\section{The giant component of a random graph}

\subsection{Model and statement}

In the configuration model each of $N$ vertices carries as many half-edges, or stubs, as its degree $k$, and all stubs are paired uniformly at random to form edges. As $N\to\infty$, let the fraction of vertices of degree $k$ tend to $P_k$, with $P_1>0$, and let the first two moments of the degree tend to the finite moments $\langle k\rangle$ and $\langle k^2\rangle$ of $P_k$. The largest degree $k_{\max}$ is then $o(N)$. A component, or cluster, is giant if it holds a fraction $S>0$ of the vertices in this limit. The mean cluster size $\langle s\rangle$ refers to the cluster of a uniformly chosen vertex, with $N\to\infty$ taken before the average.

A uniformly chosen stub belongs to a vertex of degree $k$ with probability $kP_k/\langle k\rangle$. That vertex therefore has $m$ further stubs with probability $q_m=(m+1)P_{m+1}/\langle k\rangle$. The generating functions are
\begin{equation}
G_0(x)=\sum_k P_kx^k,\qquad G_1(x)=\sum_m q_mx^m=\frac{G_0'(x)}{\langle k\rangle},
\end{equation}
and the mean of $m$ is the branching ratio
\begin{equation}
B=G_1'(1)=\frac{\langle k^2\rangle-\langle k\rangle}{\langle k\rangle}.
\end{equation}
We derive three results. First,
\begin{equation}\label{eq:giant}
u=G_1(u),\qquad S=1-G_0(u),
\end{equation}
where $u$ is the smallest root in $[0,1]$; $S$ is positive for $B>1$, that is for $\langle k^2\rangle>2\langle k\rangle$, and zero otherwise. Second, for $B<1$,
\begin{equation}\label{eq:mean}
\langle s\rangle=1+\frac{\langle k\rangle}{1-B}.
\end{equation}
Third, if $B>1$ and each edge is kept independently with probability $p$, a giant component survives for $p$ above
\begin{equation}\label{eq:pc}
p_c=\frac{1}{B}=\frac{\langle k\rangle}{\langle k^2\rangle-\langle k\rangle}.
\end{equation}

Both derivations use one algebraic fact. Since $1-x^m=(1-x)(1+x+\dots+x^{m-1})$,
\begin{equation}\label{eq:sign}
x-G_1(x)=(1-x)\,[R(x)-1],\qquad R(x)=\sum_{m\ge1}q_m\,(1+x+\dots+x^{m-1}).
\end{equation}
On $[0,1]$ the function $R$ is constant or strictly increasing, with $R(0)=1-q_0<1$ and $R(1)=B$. For $B\le1$, therefore, $x-G_1(x)$ is negative on $[0,1)$ and $u=1$. For $B>1$ it has a single zero $u$ in $(0,1)$, is negative below $u$ and is positive between $u$ and $1$. Its slope at that zero is $(1-u)R'(u)>0$, so $G_1'(u)<1$.

\subsection{First derivation: branching from one vertex}

Follow the edges outward from a uniformly chosen vertex. When $n$ stubs have been met, the next edge returns to one of them with a probability of order $n/N$. At any fixed distance the neighbourhood thus becomes a tree as $N\to\infty$. Its root has $k$ branches with probability $P_k$, and every later vertex independently has $m$ offspring with probability $q_m$.

Let $u_n$ be the probability that the branch at the end of an edge has at most $n$ generations. This event requires that each of the $m$ sub-branches have at most $n-1$ generations, so
\begin{equation}
u_n=\sum_m q_m u_{n-1}^m=G_1(u_{n-1}),\qquad u_0=0 .
\end{equation}
Because $G_1$ is nondecreasing, the sequence rises and cannot pass any fixed point in $[0,1]$. The probability that a branch is finite, $\lim u_n$, is therefore the smallest root $u$. The whole tree is finite when all branches of its root are finite, which has probability $\sum_kP_ku^k=G_0(u)$. With the premise that the vertices whose trees are infinite form one giant component, this is Eq.~\eqref{eq:giant}. By Eq.~\eqref{eq:sign}, $S>0$ for $B>1$ and $S=0$ for $B\le1$.

To obtain the cluster size, let $H_1(z)$ and $H_0(z)$ generate the number of vertices in a finite branch and in a finite tree. A vertex contributes a factor $z$, and the generating functions of independent branches multiply:
\begin{equation}
H_1(z)=z\,G_1\bigl(H_1(z)\bigr),\qquad H_0(z)=z\,G_0\bigl(H_1(z)\bigr).
\end{equation}
For $B<1$ we have $H_1(1)=1$, and $H_1'(1)$ is finite because the mean sizes $1,B,B^2,\dots$ of the generations have a finite sum. Differentiation at $z=1$ gives
\begin{equation}
H_1'(1)=1+B\,H_1'(1),\qquad \langle s\rangle=H_0'(1)=1+\langle k\rangle H_1'(1),
\end{equation}
and hence Eq.~\eqref{eq:mean}.

When edges are kept with probability $p$, a stub fails to lead to an infinite branch if its edge is deleted, or is kept and ends in a finite branch. This has probability $w=1-p+pu$, so
\begin{equation}\label{eq:dilute}
u=G_1(1-p+pu),\qquad S=1-G_0(1-p+pu).
\end{equation}
This is Eq.~\eqref{eq:giant} for generating functions with branching ratio $pB$. The condition $pB>1$ yields Eq.~\eqref{eq:pc}.

\subsection{Second derivation: counting stubs while the graph is built}

Give each stub an independent clock that rings at an exponentially distributed time of mean $1$; the time $t$ is an auxiliary dimensionless variable. Initially all vertices are unreached. An unpaired stub of a reached vertex is called active. Repeat the following steps.
\begin{enumerate}
\item If no stub is active, make a start: choose an unpaired stub uniformly and declare its vertex reached.
\item Set one active stub aside.
\item Wait for the next ring among the other unpaired stubs, pair the ringing stub with the one set aside, and declare its vertex reached.
\end{enumerate}
The clocks have no memory, so each partner is uniform among the unpaired stubs and the procedure generates the configuration model. Between two successive starts it explores one whole component.

Put $x=e^{-t}$. With $L$ unpaired stubs, rings occur at rate $L$ and each removes two stubs. By the law of large numbers for this death process, $L$ follows $dL/dt=-2L$, and $L=N\langle k\rangle x^2+o(N)$.

Call a vertex silent if none of its clocks has rung, which at degree $k$ has probability $x^k$. Up to $o(N)$, there are $NG_0(x)$ silent vertices, and they carry
\begin{equation}
N\sum_k kP_kx^k=N\langle k\rangle\,xG_1(x)
\end{equation}
stubs. The unreached vertices are the silent ones not used for a start. Let $D$ count the stubs of silent vertices that were used for a start. Subtracting the stubs of unreached vertices from $L$ gives the number of active stubs,
\begin{equation}\label{eq:active}
A=N\,a(x)+D+o(N),\qquad a(x)=\langle k\rangle\,x\,[x-G_1(x)].
\end{equation}
Here $A\ge0$ and $D\ge0$. The count $D$ rises by at most $k_{\max}$ at a start and does not rise between starts. The initial growth rate of $a$ is
\begin{equation}\label{eq:slope}
\left.\frac{da}{dt}\right|_{t=0}=\langle k\rangle(B-1)=\langle k^2\rangle-2\langle k\rangle .
\end{equation}

For $B\le1$, Eq.~\eqref{eq:sign} makes $a$ negative at all $t>0$. If a component held a finite fraction of the vertices, the first start would fall in it with a probability bounded away from zero. Its exploration would then last a time of order one with $D\le k_{\max}$, and Eq.~\eqref{eq:active} would make $A$ negative. Hence there is no giant component.

For $B>1$, $a$ is positive for $u<x<1$, so $A>0$ and no start occurs in that interval. The initial starts take place at times that tend to zero. At each of them $A=0$ and $a\to0$, so they leave $D=o(N)$. Below $x=u$ the function $a$ is negative, and $A\ge0$ requires new starts. A single component is thus explored from $t=0$ to $t_*=-\ln u$, where $u=G_1(u)$. At that time a fraction $G_0(u)$ of the vertices is unreached, which proves Eq.~\eqref{eq:giant}.

The unreached vertices have the degree distribution $P_ku^k/G_0(u)$, and their stubs are still to be paired uniformly. Their branching ratio is
\begin{equation}
\frac{\sum_k k(k-1)P_ku^k}{\sum_k kP_ku^k}=\frac{u\,G_1'(u)}{G_1(u)}=G_1'(u)<1,
\end{equation}
so they contain no second giant component. Each ring of an active stub closes a cycle, and such rings occur at rate $A$. The giant component therefore has $N\ell+o(N)$ independent cycles, with
\begin{equation}\label{eq:cycles}
\ell=\int_0^{t_*}a(e^{-t})\,dt=\tfrac12\langle k\rangle(1-u^2)-S>0 .
\end{equation}

For the cluster size at $B<1$, begin at a uniformly chosen vertex and count pairings instead of time. During any fixed number of pairings, each partner lies on an unreached vertex with probability tending to one. A partner of degree $k$ uses up one active stub and supplies $k-1$. Thus $A$ performs a random walk with independent steps $k-2\ge-1$ of mean $B-1<0$, from a starting value of mean $\langle k\rangle$. It reaches zero after $n=s-1$ steps, and the negative drift makes $\langle n\rangle$ finite. Wald's identity then gives
\begin{equation}
0=\langle k\rangle+(B-1)\langle n\rangle ,
\end{equation}
which is Eq.~\eqref{eq:mean}.

Independent deletion of edges leaves the surviving stubs uniformly paired and thins each degree binomially. The moments $\langle k\rangle$ and $\langle k(k-1)\rangle$ are multiplied by $p$ and $p^2$, so the rate in Eq.~\eqref{eq:slope} becomes $p^2(\langle k^2\rangle-\langle k\rangle)-p\langle k\rangle$. It changes sign at the $p_c$ of Eq.~\eqref{eq:pc}.

\subsection{Poisson and binomial degrees}

In the Erd\H{o}s--R\'enyi graph each pair of vertices is joined independently with probability $c/(N-1)$, and the degrees become Poisson distributed with mean $c$. Given the degrees, all graphs without self-loops or multiple edges are equally likely, as they are in the configuration model. By Janson's theorem, a pairing with bounded second moment is free of these defects with a probability bounded away from zero, so the limits above carry over. Now $G_0=G_1=e^{c(x-1)}$, $B=c$ and $u=1-S$, whence
\begin{equation}\label{eq:er}
S=1-e^{-cS},\qquad \langle s\rangle=\frac{1}{1-c}\quad(c<1).
\end{equation}
For $S>0$, inverting $c=-\ln(1-S)/S=1+S/2+S^2/3+\dots$ gives
\begin{equation}
S=2(c-1)-\tfrac83(c-1)^2+O\bigl((c-1)^3\bigr).
\end{equation}

As a model of a spin-on oxide, assume silicon units with four bonding sites each. A site takes part in an oxygen bridge with probability $p$, where $0<p<1$, and the bridging sites are paired uniformly. The degree is binomial:
\begin{equation}
G_0(x)=(1-p+px)^4,\qquad G_1(x)=(1-p+px)^3,\qquad B=3p .
\end{equation}
A giant network appears above $p_c=1/3$, which is also Eq.~\eqref{eq:pc} for the dilution of a graph with all degrees equal to $4$. Equation~\eqref{eq:dilute} for that graph reads $w=1-p+pw^3$, with $u=w^3$. Dividing out the root $w=1$ leaves $p(1+w+w^2)=1$, so
\begin{equation}
S=1-\left(\sqrt{\frac1p-\frac34}-\frac12\right)^4\quad(p>\tfrac13),\qquad
\langle s\rangle=\frac{1+p}{1-3p}\quad(p<\tfrac13).
\end{equation}
To first order above the threshold, $S=12(p-1/3)$.

At an assumed $p=0.3$ the model has no giant component, and its mean cluster holds 13 units. An Erd\H{o}s--R\'enyi graph of the same mean degree, $c=1.2$, has $S=0.314$: the mean degree alone does not decide whether a giant component exists. At an assumed $p=0.5$ the model has $u=0.236$ and $S=0.854$, with $\ell=0.0902$ independent cycles per unit of the whole system.

The giant fraction $S$, plotted against $p$ for both degree distributions at the same mean degree $c=4p$, leaves zero at two different points: at $p=1/4$ for Poisson degrees, but only at $p_c=1/3$ for binomial degrees. The marked value $p=0.3$ lies between these thresholds. Once past its threshold the binomial curve rises more steeply, and by $p=0.5$ it has overtaken the Poisson curve.

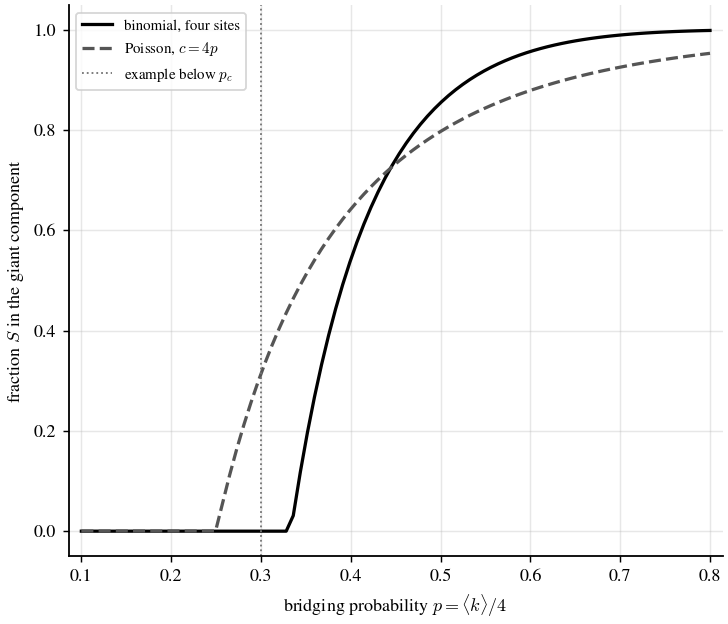

\subsection{What each route assumes}

Both routes take $N\to\infty$ at a fixed degree distribution with finite second moment and $P_1>0$. Both take edges to be deleted independently, and neither assigns positions to the vertices.

The branching route needs a local premise: fixed neighbourhoods converge to trees with independent offspring numbers. It lets $N\to\infty$ first and the number of generations grow afterwards. What it computes is the fraction of vertices in clusters larger than any fixed size, together with the size distribution of the finite clusters through $H_0$. That the large clusters are a single one is an additional premise. Two disjoint random graphs of $N/2$ vertices with the same $P_k$ have the same limiting trees, yet their largest component holds a fraction $S/2$ of the $N$ vertices.

The counting route needs a global premise: every partner is uniform among all unpaired stubs, throughout the construction. The two disjoint graphs violate it. With this premise and the law of large numbers, the route proves that the giant component exists and is unique, and it allows for the cycles counted in Eq.~\eqref{eq:cycles}. The absence of cycles enters it in the random walk for $\langle s\rangle$ below the threshold. The root $u$ is the extinction probability of a branch in the first route, and in the second it is the probability that a given clock has not rung when the giant component is complete.